\paragraph{The statement and its premises.}
A donor electron (spin $a$) and the electron of a dangling bond (spin $b$) at a silicon--oxide interface form a pair of spins $1/2$ in a static field $B$ at temperature $T$. The correlated-pair model rests on five premises.
\begin{enumerate}
\item[(i)] Pairs are created at a constant rate $G$, with probability $1/4$ in each of the four spin states.
\item[(ii)] A pair dissociates at the rate $d>0$ whatever its spin state, and recombines at the rate $r>0$ times its singlet weight. Neither $r$ nor $d$ depends on the field.
\item[(iii)] The singlet $S$ and the triplet $T_0$ are fully mixed. This means the limit in which the difference of the two Larmor frequencies is large compared with the spin--spin coupling and with every rate introduced here, so that the populations of the four product states describe the pair.
\item[(iv)] Resonant microwaves flip spin $a$ alone, at the same rate $W$ in both directions. Off resonance $W=0$. Saturation is the limit $W\to\infty$, taken after the limit in (iii).
\item[(v)] The spins do not relax.
\end{enumerate}
The yield $Y$ is the fraction of the created pairs that recombine, and the signal is its relative increase on saturation, $\eta=Y_{\rm sat}/Y_{\rm off}-1$. With an index $0$ marking the use of (v), the result is
\begin{equation}\label{eq:ideal}
Y_{{\rm off},0}=\frac{r}{2(r+2d)},\qquad
Y_{{\rm sat},0}=\frac{r}{r+4d},\qquad
\eta_0=\frac{r}{r+4d}.
\end{equation}
This signal contains no field, stays below one, and tends to one as $d/r\to0$. The comments that follow keep (i)--(iv) and drop (v).

\paragraph{Where the absence of relaxation enters.}
Label each spin by $\sigma_j=+1$ in its lower Zeeman level and $\sigma_j=-1$ in its upper one, with $j=a,b$ and both $g$ factors positive. The singlet is $(|{+-}\rangle-|{-+}\rangle)/\sqrt2$, so each antiparallel product state has singlet weight $1/2$ and each parallel state has weight zero. The recombination rate $k$ of a product state, and two abbreviations, are
\begin{equation}\label{eq:k}
k=q\,(1-\sigma_a\sigma_b),\qquad q=\frac r4,\qquad D=d+q .
\end{equation}
Off resonance, premise (v) lets every pair keep the state in which it was created. Each half of the pairs then has its own branching ratio:
\begin{equation}\label{eq:branch}
Y_{{\rm off},0}=\frac12\cdot0+\frac12\cdot\frac{r/2}{r/2+d}.
\end{equation}
Under saturation every pair spends half its time parallel and half antiparallel. It recombines at the mean rate $q$, and its yield is $q/D$. These two yields and their ratio give Eq.~\eqref{eq:ideal}.

Premise (v) is thus used in both terms of Eq.~\eqref{eq:branch}, but for different lengths of time. An antiparallel pair has to keep its state for its mean life $1/(d+r/2)$. A parallel pair has to keep its state for the longer time $1/d$, and a single flip in that time opens the recombination channel to it. The stronger demand therefore lies in the zero of the first term.

\paragraph{What replaces the premise.}
Since (iii) leaves populations as the variables, the relaxation to be added is longitudinal. The new premise, (v$'$), is that each spin flips independently of its partner and leaves the level $\sigma_j$ at the rate
\begin{equation}\label{eq:flip}
u_j(\sigma_j)=\frac{\gamma_j}{2}\,(1-p_j\sigma_j),\qquad
\gamma_j=\frac1{T_{1j}},\qquad
p_j=\tanh\frac{g_j\mu_BB}{2k_BT}.
\end{equation}
Here $g_j$ is the $g$ factor, $\mu_B$ the Bohr magneton and $k_B$ the Boltzmann constant. The ratio of upward to downward rate is $(1-p_j)/(1+p_j)=\exp(-g_j\mu_BB/k_BT)$, as detailed balance requires. A flip changes $\sigma_j$ by $-2\sigma_j$, and $\sigma_j^2=1$ gives
\begin{equation}\label{eq:drift}
-2\sigma_j\,u_j(\sigma_j)=-\gamma_j\,(\sigma_j-p_j).
\end{equation}
The mean of an isolated spin therefore relaxes to the thermal polarisation $p_j$ with the time constant $T_{1j}$. This fixes a factor of two: at zero polarisation the flip rate is $1/(2T_{1j})$. The sum of the two relaxation rates is written
\begin{equation}
\Gamma=\gamma_a+\gamma_b .
\end{equation}
Premise (i) is retained, so pairs are unpolarised at creation and relax during their own life.

\paragraph{Four populations, four sums.}
Let $n(\sigma_a,\sigma_b)$ be the number of pairs in a product state, and let $w_a=u_a+W$ and $w_b=u_b$ be the total flip rates. The balance of creation, loss and flips is
\begin{equation}\label{eq:master}
\begin{split}
\dot n(\sigma_a,\sigma_b)={}&\frac G4-\bigl[d+k+w_a(\sigma_a)+w_b(\sigma_b)\bigr]\,n(\sigma_a,\sigma_b)\\
&+w_a(-\sigma_a)\,n(-\sigma_a,\sigma_b)+w_b(-\sigma_b)\,n(\sigma_a,-\sigma_b).
\end{split}
\end{equation}
The four populations are equivalent to four sums over the states,
\begin{equation}
N=\sum n,\quad M_a=\sum\sigma_a n,\quad M_b=\sum\sigma_b n,\quad C=\sum\sigma_a\sigma_b\,n .
\end{equation}
Multiply Eq.~\eqref{eq:master} by $1$, $\sigma_a$, $\sigma_b$ and $\sigma_a\sigma_b$ in turn and sum. Creation contributes to $N$ alone, because the other three weights sum to zero. Recombination couples the sums in twos, because $\sigma_ak=q(\sigma_a-\sigma_b)$ and $\sigma_a\sigma_bk=q(\sigma_a\sigma_b-1)$. Relaxation acts on each factor $\sigma_j$ as in Eq.~\eqref{eq:drift}, and the microwaves damp each sum containing $\sigma_a$ at the rate $2W$. In the steady state,
\begin{align}
DN-qC&=G,\label{eq:N}\\
(D+\gamma_a+2W)\,M_a-qM_b&=\gamma_ap_aN,\label{eq:Ma}\\
(D+\gamma_b)\,M_b-qM_a&=\gamma_bp_bN,\label{eq:Mb}\\
(D+\Gamma+2W)\,C&=qN+\gamma_ap_aM_b+\gamma_bp_bM_a.\label{eq:C}
\end{align}
The recombination flux is $\sum kn=q(N-C)$. Dividing it by Eq.~\eqref{eq:N} gives the yield in terms of one number,
\begin{equation}\label{eq:Yc}
Y=\frac{q\,(1-c)}{D-qc},\qquad c=\frac CN .
\end{equation}
The correlation $c$ is the fraction of parallel pairs minus the fraction of antiparallel pairs among those present. Since $\partial Y/\partial c=-qd/(D-qc)^2$ is negative, the yield at fixed $r$ and $d$ rises as $c$ falls.

\paragraph{Relaxation leaves the saturated yield unchanged.}
Populations are not negative, so $|M_a|$ and $|M_b|$ cannot exceed $N$. Equation~\eqref{eq:C} then gives $|c|\le(q+\Gamma)/(D+\Gamma+2W)$, which vanishes as $W\to\infty$. Hence
\begin{equation}\label{eq:sat}
Y_{\rm sat}=\frac qD=\frac{r}{r+4d}
\end{equation}
for any finite relaxation rates and any polarisations. The whole correction lies in the yield off resonance. With $c_{\rm off}$ the correlation at $W=0$, Eqs.~\eqref{eq:Yc} and \eqref{eq:sat} give
\begin{equation}\label{eq:etac}
\eta=\frac dD\,\frac{c_{\rm off}}{1-c_{\rm off}} .
\end{equation}
The signal measures the excess of parallel pairs that is present before the microwaves destroy it. The argument for Eq.~\eqref{eq:sat} holds equally if spin $b$ is driven instead of spin $a$, and $c_{\rm off}$ does not involve the drive. The donor resonance and the dangling-bond resonance therefore have the same saturated signal, however different the two relaxation times are.

\paragraph{The solution off resonance.}
At $W=0$, Eqs.~\eqref{eq:Ma} and \eqref{eq:Mb} are two linear equations with the determinant $\Delta=(D+\gamma_a)(D+\gamma_b)-q^2$, which is positive because $D>q$. Their solution is
\begin{equation}\label{eq:M}
\frac{M_a}{N}=\frac{(D+\gamma_b)\gamma_ap_a+q\gamma_bp_b}{\Delta},\qquad
\frac{M_b}{N}=\frac{(D+\gamma_a)\gamma_bp_b+q\gamma_ap_a}{\Delta}.
\end{equation}
Insertion in Eq.~\eqref{eq:C} gives
\begin{equation}\label{eq:Pi}
c_{\rm off}=\frac{q+\Pi}{D+\Gamma},\qquad
\Pi=\frac{(2D+\Gamma)\gamma_a\gamma_bp_ap_b+q\,(\gamma_a^2p_a^2+\gamma_b^2p_b^2)}{\Delta}.
\end{equation}
Relaxation appears twice. The rate $\Gamma$ in the denominator erases the correlation that selective recombination builds up, while the rate $\Pi$ in the numerator adds correlation by drawing both spins towards their lower levels. With $1-c_{\rm off}=(d+\Gamma-\Pi)/(D+\Gamma)$, Eq.~\eqref{eq:etac} becomes
\begin{equation}\label{eq:full}
\eta=\eta_0\,\frac{d}{d+\Gamma}\,\Phi,\qquad
\Phi=\frac{1+\Pi/q}{1-\Pi/(d+\Gamma)} .
\end{equation}
This holds under (i)--(iv) and (v$'$) for relaxation rates of any size. At $\Gamma=0$ it returns Eq.~\eqref{eq:ideal}.

To bound $\Pi$, replace both polarisations in Eq.~\eqref{eq:Pi} by the larger one, $p$, and use the identity
\begin{equation}
\Gamma^2\Delta-(2d+\Gamma)\bigl[(2D+\Gamma)\gamma_a\gamma_b+q(\gamma_a^2+\gamma_b^2)\bigr]
=d\,(d+\Gamma)(\gamma_a-\gamma_b)^2 .
\end{equation}
Its right side is not negative, so
\begin{equation}\label{eq:bound}
0\le\Pi\le\frac{p^2\,\Gamma^2}{2d+\Gamma}.
\end{equation}
It follows that $\Pi<d+\Gamma$, that $\Phi$ is finite and at least one, and that $\Pi$ is of second order in the relaxation rates.

\paragraph{The first correction.}
By Eq.~\eqref{eq:bound}, $\Phi$ has no term of first order in the relaxation rates. Expanding the remaining factor of Eq.~\eqref{eq:full} gives
\begin{equation}\label{eq:first}
\eta\simeq\frac{r}{r+4d}\left[1-\frac1d\left(\frac1{T_{1a}}+\frac1{T_{1b}}\right)\right].
\end{equation}
The relative correction is $-\Gamma/d$. It contains neither $r$ nor the polarisations, so relaxation that is slow compared with recombination can still remove most of the signal if it is fast compared with dissociation. The two ratios in $\Phi$ obey $\Pi/(d+\Gamma)\le p^2\Gamma^2/(2d^2)$ and $\Pi/q\le(\Gamma/d)\,p^2\Gamma/(2q)$. Both are small beside the term retained when $\Gamma\ll d$ and $p^2\Gamma\ll q$, which is the range of Eq.~\eqref{eq:first}.

\paragraph{The same correction by counting single flips.}
Let $y=r/(r+2d)$ be the probability that an antiparallel pair recombines in the absence of flips. The two parallel states are left at the rates $[\Gamma\mp(\gamma_ap_a+\gamma_bp_b)]/2$. They are equally populated in zeroth order, so their mean rate is $\Gamma/2$ and the polarisations cancel. The same cancellation occurs between the two antiparallel states.

To first order a parallel pair flips during its life with probability $\Gamma/(2d)$, and thereby gains the chance $y$ of recombining. An antiparallel pair flips with probability $\Gamma/(r+2d)$, and thereby loses that chance. Each kind makes up half of the created pairs, so
\begin{equation}\label{eq:count}
\delta Y_{\rm off}=\frac y2\left(\frac{\Gamma}{2d}-\frac{\Gamma}{r+2d}\right)
=Y_{{\rm off},0}\,\frac{r\,\Gamma}{2d\,(r+2d)} .
\end{equation}
The gain exceeds the loss because parallel pairs live longer. At fixed $Y_{\rm sat}$ the signal changes by $-(1+\eta_0)\,\delta Y_{\rm off}/Y_{{\rm off},0}$. With $1+\eta_0=2(r+2d)/(r+4d)$ this is $-\eta_0\Gamma/d$, in agreement with Eq.~\eqref{eq:first}. Relaxation lowers the signal by doing part of the work of the microwaves before they are applied.

\paragraph{What becomes of the maximum.}
In the limit of zero polarisation, $\Phi=1$ and Eq.~\eqref{eq:full} reduces to
\begin{equation}\label{eq:u}
\eta_u=\frac{r}{r+4d}\,\frac{d}{d+\Gamma}.
\end{equation}
The signal is halved at $\Gamma=d$. It lies above the first-order value of Eq.~\eqref{eq:first} by $\eta_0\Gamma^2/[d(d+\Gamma)]$, so the first-order formula overstates the loss.

Equation~\eqref{eq:ideal} reaches its upper limit as $d\to0$, whereas Eq.~\eqref{eq:u} vanishes in that limit for any $\Gamma>0$. A pair that cannot dissociate then flips sooner or later into an antiparallel state and recombines, so the yield is already one without microwaves. The limits $d\to0$ and $\Gamma\to0$ do not commute, and the largest signal occurs at a finite dissociation rate. To find it, write
\begin{equation}
\frac1{\eta_u}=1+\frac{4\Gamma}{r}+\frac{4d}{r}+\frac{\Gamma}{d}.
\end{equation}
The last two terms have a product independent of $d$, so their sum is least when they are equal. At fixed $r$ and $\Gamma$ this gives
\begin{equation}\label{eq:max}
d_*=\frac12\sqrt{r\Gamma},\qquad
\eta_{u,\max}=\frac{1}{\bigl(1+2\sqrt{\Gamma/r}\,\bigr)^2}
=1-4\sqrt{\frac\Gamma r}+O\!\left(\frac\Gamma r\right).
\end{equation}
The correction to the signal at fixed $d$ is linear in $\Gamma$, but the correction to its upper limit goes as the square root of $\Gamma$.

\paragraph{What saturation now requires.}
At zero polarisation and finite $W$, Eq.~\eqref{eq:C} gives $c=q/(D+\Gamma+2W)$. Equation~\eqref{eq:Yc} then becomes
\begin{equation}
Y(W)=\frac qD\,\frac{d+\Gamma+2W}{\Lambda+2W},\qquad
\Lambda=\Gamma+\frac{2d\,(r+2d)}{r+4d},
\end{equation}
and subtraction of the value at $W=0$ leaves
\begin{equation}\label{eq:W}
\frac{Y(W)}{Y_{\rm off}}-1=\eta_u\,\frac{2W}{\Lambda+2W}.
\end{equation}
The signal rises monotonically with the drive, so $\eta_u$ is its upper limit at given $r$, $d$ and $\Gamma$: no increase of $W$ recovers what relaxation has removed. Half of that limit is reached at $W=\Lambda/2$, a rate that relaxation raises by $\Gamma/2$.

\paragraph{What becomes of the field independence.}
To first order the field can enter through a field dependence of $T_{1a}$ and $T_{1b}$. At fixed relaxation times it enters in second order, through the polarisations in $\Pi$. The term of Eq.~\eqref{eq:Pi} in $p_ap_b$ needs both spins to relax. The terms in $p_j^2$ survive when just one does: for $\gamma_a=0$ and $W=0$, Eq.~\eqref{eq:Ma} gives $M_a=(q/D)M_b$. Recombination removes the pairs whose donor spin is opposite to the dangling-bond spin, and so passes polarisation to the surviving donors.

If both relaxation rates grow without limit at a fixed ratio, Eq.~\eqref{eq:Pi} gives $\Pi/\Gamma\to p_ap_b$ and hence $c_{\rm off}\to p_ap_b$. Equation~\eqref{eq:etac} then yields
\begin{equation}\label{eq:fast}
\eta\to\frac{4d}{r+4d}\,\frac{p_ap_b}{1-p_ap_b}.
\end{equation}
This remainder is the signal of two independent thermal polarisations, and it is proportional to $(B/T)^2$ when they are small. It exceeds one when $p_ap_b>D/(D+d)$, a condition that is met at sufficiently large $B/T$. Both the field independence and the bound of one in Eq.~\eqref{eq:ideal} can thus be lost when (v) is dropped.

\paragraph{The size of the correction for a model interface pair.}
Take a donor--dangling-bond pair with the assumed rates $r=1000\,\mathrm{ms}^{-1}$ and $d=10\,\mathrm{ms}^{-1}$. The assumed relaxation times are $T_{1a}=10$~ms for the donor and $T_{1b}=1$~ms for the dangling bond, and the assumed $g$ factors are $g_a=2.00$ and $g_b=2.01$. Spin--spin coupling and hyperfine fields are set to zero. All numbers below belong to this model. At $T=5$~K and $B=0.35$~T the difference of the angular Larmor frequencies, $(g_b-g_a)\mu_BB/\hbar$, is 308 times $r$, and $r$ exceeds both $d$ and $\Gamma$, in keeping with (iii).

Without relaxation the yield rises from 0.490 to 0.962, and the signal is $\eta_0=0.962$. With relaxation, $\Gamma=1.10\,\mathrm{ms}^{-1}$, of which the dangling bond supplies 90.9\,\%. Although $\Gamma$ is just 0.11\,\% of $r$, the first correction $\Gamma/d$ removes 11\,\% of the signal and leaves 0.856. Equation~\eqref{eq:u} gives $\eta_u=0.866$, a loss of 9.91\,\%, which comes from a rise of the off-resonance yield to 0.515. The donor polarisation is $p_a=0.0470$, and the factor $\Phi$ exceeds one by 12 parts per million.

The flip rate for half saturation moves from $9.81\,\mathrm{ms}^{-1}$ to $10.4\,\mathrm{ms}^{-1}$. By Eq.~\eqref{eq:max} the best dissociation rate is $d_*=16.6\,\mathrm{ms}^{-1}$, at which the unpolarised signal reaches 0.879 in place of the upper limit of one.

The dissociation rate $d$ is varied in the figure at fixed $r=1000\,\mathrm{ms}^{-1}$ and $T_{1a}=10$~ms, and $\eta_0$ is compared with the unpolarised signal $\eta_u$ for $T_{1b}=1$~ms and for the shorter assumed times 0.1 and 0.01~ms. The curves merge for $d\gg\Gamma$, but as $d$ falls $\eta_0$ tends to one, while $\eta_u$ passes through a maximum at $d_*=\sqrt{r\Gamma}/2$ and then vanishes. Faster relaxation lowers this maximum and moves it to larger $d$.

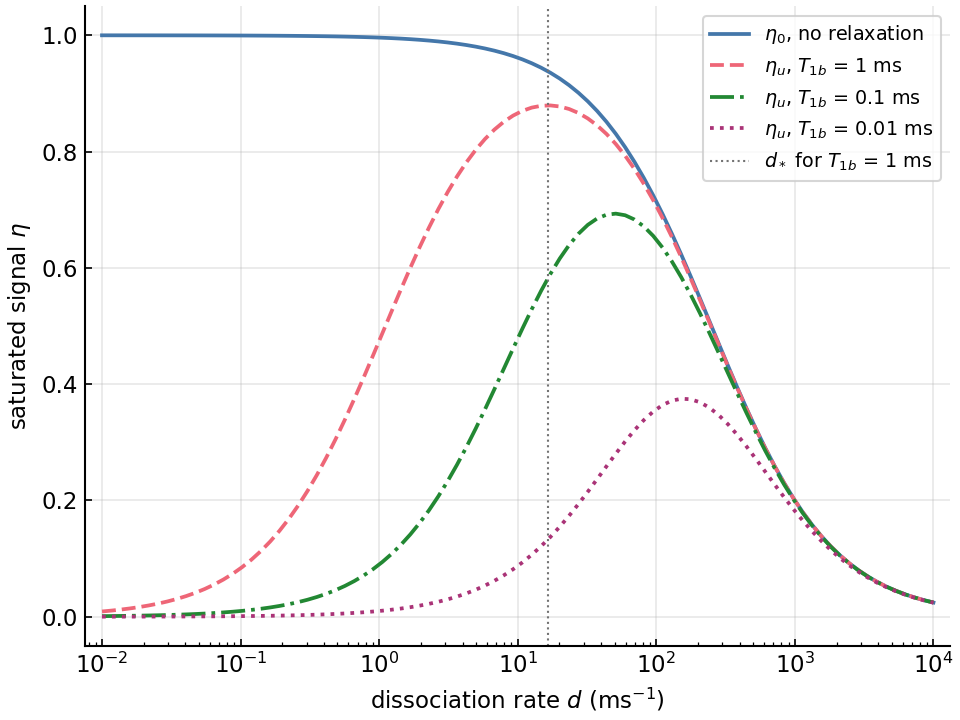

The table adds two shorter assumed values of $T_{1b}$ and a second field, $B=9$~T, at which $p_a=0.836$. The relaxation times are taken to be the same at both fields, and the last two columns follow from Eq.~\eqref{eq:full}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T_{1b}$ (ms) & $\Gamma/d$ & $\eta_u$ & $\eta$ at 0.35 T & $\eta$ at 9 T\\
\hline
1 & 0.110 & 0.866 & 0.866 & 0.869\\
0.1 & 1.01 & 0.478 & 0.479 & 0.546\\
0.01 & 10.0 & 0.0873 & 0.0875 & 0.220\\
\hline
\end{tabular}
\end{center}

At the lower field the polarisation changes the signal by less than one percent in every row, so the factor $d/(d+\Gamma)$ accounts for the effect of relaxation to that accuracy. In the first row the signal is also field independent to better than one percent. In the last row relaxation is still slower than singlet recombination, yet the signal at the lower field is less than a tenth of $\eta_0$, and raising the field more than doubles it.